# Linewidth bias from residual-layer removal

**Result.** An imprinted resist line stands on a residual layer of thickness $r$. The layer is etched through, and the etch continues for a fraction $f$ of the breakthrough time. If the line walls have taper $\alpha$ and the lateral-to-vertical etch ratio is $b$, the base width changes by

$$\Delta W=-2r\left[f\tan\alpha+(1+f)\,b\right].$$

The base loss $L=-\Delta W$ is the sum of a breakthrough part and an overetch part:

$$L=\underbrace{2rb}_{\text{breakthrough}}+\underbrace{2rf(\tan\alpha+b)}_{\text{overetch}}.$$

With $b=0$ and $f=0$ the loss is zero: purely vertical breakthrough leaves the base width unchanged.

## Conventions and premises

- $W$ is the full width of the line where its walls meet the top of the residual layer before the etch. The final base width is measured on the substrate. $\Delta W$ is the final width minus $W$.
- $\alpha$ is measured from the vertical and is positive when the line narrows upward. It is constant along the wall.
- The etched depth $s$ is the etch time multiplied by the vertical etch rate of flat resist. Breakthrough occurs at $s=r$, and the etch ends at $s=(1+f)r$. After breakthrough $s$ continues to measure time in this way.
- While flat resist drops by $s$, a vertical wall recedes sideways by $bs$. A wall of taper $\alpha$ advances along its normal, into the resist, by $s(\sin\alpha+b\cos\alpha)$.
- The resist is uniform, the residual layer is equally thick on both sides of the line, and the substrate is not etched.
- The line height $H$ above the residual layer exceeds $fr$, and a flat top remains on the line throughout the etch.

## Proof

Consider the right-hand side of the line, with $x$ measured from the line centre and $z$ upward from the substrate. The initial wall is

$$x_0(z)=\frac W2-(z-r)\tan\alpha,\qquad r\le z\le r+H.$$

**Motion of the profile.** The unit normal pointing into the resist is $(-\cos\alpha,-\sin\alpha)$ on the wall and $(0,-1)$ on the flat floor. The displacement $(-bs,-s)$ has the normal component $s(\sin\alpha+b\cos\alpha)$ on the wall and $s$ on the floor. These are the advances set by the premises. The floor, the wall and the corner between them therefore move together as a rigid profile, down by $s$ and inward by $bs$:

$$x(z,s)=x_0(z+s)-bs=\frac W2-(z+s-r)\tan\alpha-bs.$$

**Up to breakthrough.** The corner starts at $(W/2,\,r)$ and reaches the substrate at $s=r$. Its horizontal position is then $W/2-br$. The taper has not entered, because the corner itself has been carried down to the substrate. The loss on two sides is $2rb$.

**During overetch.** The substrate now cuts the moving wall at $z=0$, so the foot lies at

$$x(0,s)=\frac W2-(s-r)\tan\alpha-bs.$$

It recedes by $\tan\alpha+b$ per unit of etched depth. The first term arises because a higher, narrower part of the wall is brought down to the substrate. The second is the lateral etch. Over the depth $fr$ the loss on two sides is $2rf(\tan\alpha+b)$.

**Sum.** Setting $s=(1+f)r$ and doubling the half-width gives

$$W+\Delta W=W-2fr\tan\alpha-2(1+f)rb,$$

which is the stated result. No expansion in $\alpha$ was needed under these premises. For small $\alpha$ in radians, $\tan\alpha$ becomes $\alpha$ to first order. ∎

## Response question

A model resist line is opened in a low-pressure argon–oxygen etch with lateral ratio $b$ = 0.02. The other reference parameters are assumed: $r$ = 20 nm, $f$ = 0.3, $\alpha$ = 3°, $W$ = 40 nm and $H$ = 60 nm. All results below belong to this model.

One condition is changed at a time, and the assumed new values are:

1. The residual layer is 40 nm thick, with the overetch fraction $f$ kept.
2. The lateral ratio is 0.04.
3. The overetch fraction is 0.6.
4. The line is 30 nm wide at its base before the etch.
5. The residual layer is 24 nm thick, with the total etch time kept.
6. The walls are vertical.

In which direction does the base loss move, and by how much?

## Prediction by reasoning

The comparison needed below is between $b$ and $f\tan\alpha$. In the reference case $f\tan\alpha$ = 0.0157, which is smaller than $b$.

**1. Thicker residual layer, same overetch fraction.** Breakthrough takes twice as long. Since the overetch is a fraction of that time, it also doubles. Both parts of the loss grow by the same factor, so the loss doubles.

**2. Larger lateral ratio.** The lateral contribution $2r(1+f)b$ doubles, while the taper contribution $2rf\tan\alpha$ stays. The loss rises, but by a factor below 2.

**3. Longer overetch.** The overetch part doubles, while the breakthrough part $2rb$ stays. The loss again rises by a factor below 2. To rank this change against the previous one, subtract the two increases:

$$2r(1+f)b-2rf(\tan\alpha+b)=2r(b-f\tan\alpha).$$

This is positive here, so doubling the lateral ratio costs more width than doubling the overetch fraction.

**4. Narrower line.** $W$ does not occur in $L$. The wall feet recede by the same distance, so the response in nanometres is zero. The loss relative to the initial width rises in inverse proportion to $W$.

**5. Thicker residual layer, same total time.** The total etched depth $D=(1+f)r$ is now held at its reference value. Lateral etching acts for the same time as before and removes the same width. Breakthrough comes later, however, so less of the sloping wall is brought down to the substrate. The loss falls. This is the opposite sign to change 1, although the residual layer becomes thicker in both.

**6. Vertical walls.** The taper contribution disappears and the lateral contribution remains. The loss falls. Because $f\tan\alpha<b<(1+f)b$, the part removed is less than half of the total. It is also larger than the reduction in change 5, where some overetch on a sloping wall remains.

## Prediction by calculation

**Reference.** The breakthrough part is 0.800 nm and the overetch part is 0.869 nm. Together they give $L$ = 1.67 nm, so $\Delta W$ = −1.67 nm and the final base width is 38.33 nm.

The result is linear in $r$, $f$, $b$ and $\tan\alpha$ when the other three are held. A finite change in one of them therefore produces a response equal to slope times change:

| Quantity changed | Quantities held | Slope of $L$ |
|---|---|---|
| $r$ | $f,b,\alpha$ | $2[f\tan\alpha+(1+f)b]$ |
| $b$ | $r,f,\alpha$ | $2r(1+f)$ |
| $f$ | $r,b,\alpha$ | $2r(\tan\alpha+b)$ |
| $\tan\alpha$ | $r,f,b$ | $2rf$ |
| $r$ | $D,b,\alpha$ | $-2\tan\alpha$ |

The last row follows from inserting $fr=D-r$ into the result:

$$L=2\left[(D-r)\tan\alpha+Db\right],\qquad r\le D.$$

**Change 1.** The thickness increases by 20 nm. Multiplication by the first slope gives an added loss of 1.67 nm.

**Change 2.** The ratio increases by 0.0200. With the slope $2r(1+f)$ = 52 nm, the added loss is 1.04 nm.

**Change 3.** The fraction increases by 0.300. With the slope $2r(\tan\alpha+b)$ = 2.90 nm, the added loss is 0.869 nm.

**Change 4.** The loss remains 1.67 nm. Relative to the initial width it rises from 4.17 % to 5.56 %.

**Change 5.** The held depth is $D$ = 26 nm. The depth left for overetch shrinks from 6 nm to 2 nm, which corresponds to a new overetch fraction of 0.0833. The response is $-2(r'-r)\tan\alpha$ = −0.419 nm, where $r'$ is the new thickness.

The base loss $L$ is plotted against the residual-layer thickness, once with $f$ = 0.3 held and once with $D$ = 26 nm held, both for $b$ = 0.02 and $\alpha$ = 3°. The two lines cross at the reference thickness of 20 nm and have slopes of opposite sign, so a thicker layer raises the loss in the first case and lowers it in the second.

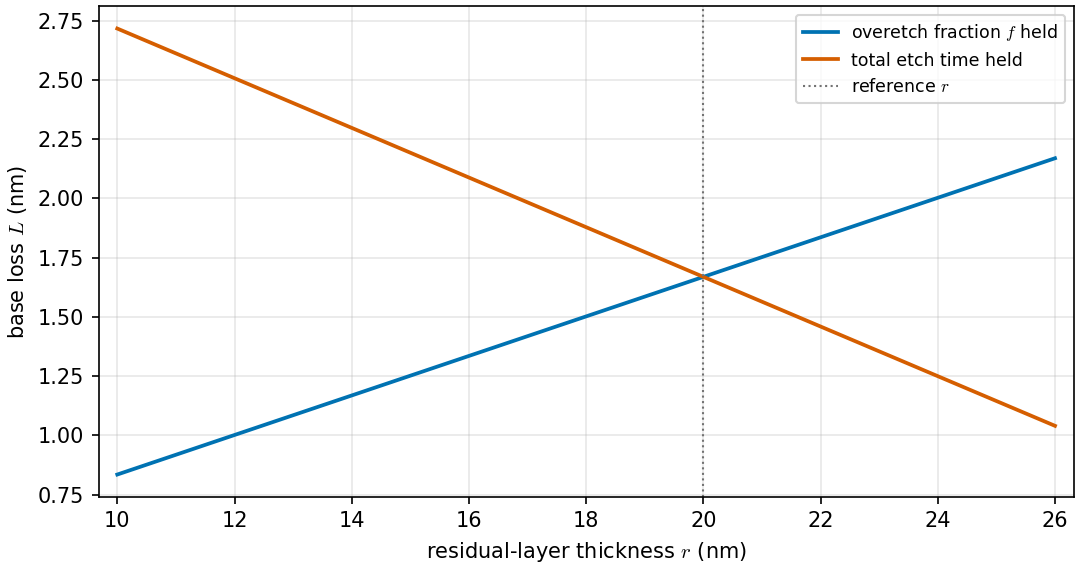

**Change 6.** Removing the taper contribution $2rf\tan\alpha$ changes the loss by −0.629 nm. This is 37.7 % of the reference loss.

| Change | New loss $L$ (nm) | Response of $L$ (nm) | New $L$ / reference $L$ |
|---|---:|---:|---:|
| 1. Thicker residual layer, $f$ held | 3.34 | 1.67 | 2 |
| 2. Larger lateral ratio | 2.71 | 1.04 | 1.62 |
| 3. Longer overetch | 2.54 | 0.869 | 1.52 |
| 4. Narrower line | 1.67 | 0 | 1 |
| 5. Thicker residual layer, time held | 1.25 | −0.419 | 0.749 |
| 6. Vertical walls | 1.04 | −0.629 | 0.623 |

A positive response means a larger base loss and hence a narrower final line. The calculated signs and their order agree with the reasoning.

## Tracing one wall point

The reference loss can also be followed through the wall point that becomes the final foot. Before the etch this point lies $fr$ = 6 nm above the top of the residual layer. The half-width there is

$$\frac W2-fr\tan\alpha,$$

or 19.69 nm. During the etch the point descends by $D$, which takes it to the substrate, and moves inward by $bD$ = 0.520 nm. The final half-width is therefore 19.17 nm. Doubling it gives the final base width of 38.33 nm found above.

For the thicker residual layer at held time, the final foot comes from a point 2 nm above the residual layer. That point starts lower on the wall, where the line is wider, and undergoes the same inward shift $bD$. The resulting base is wider than in the reference case, which accounts for the negative response of the loss.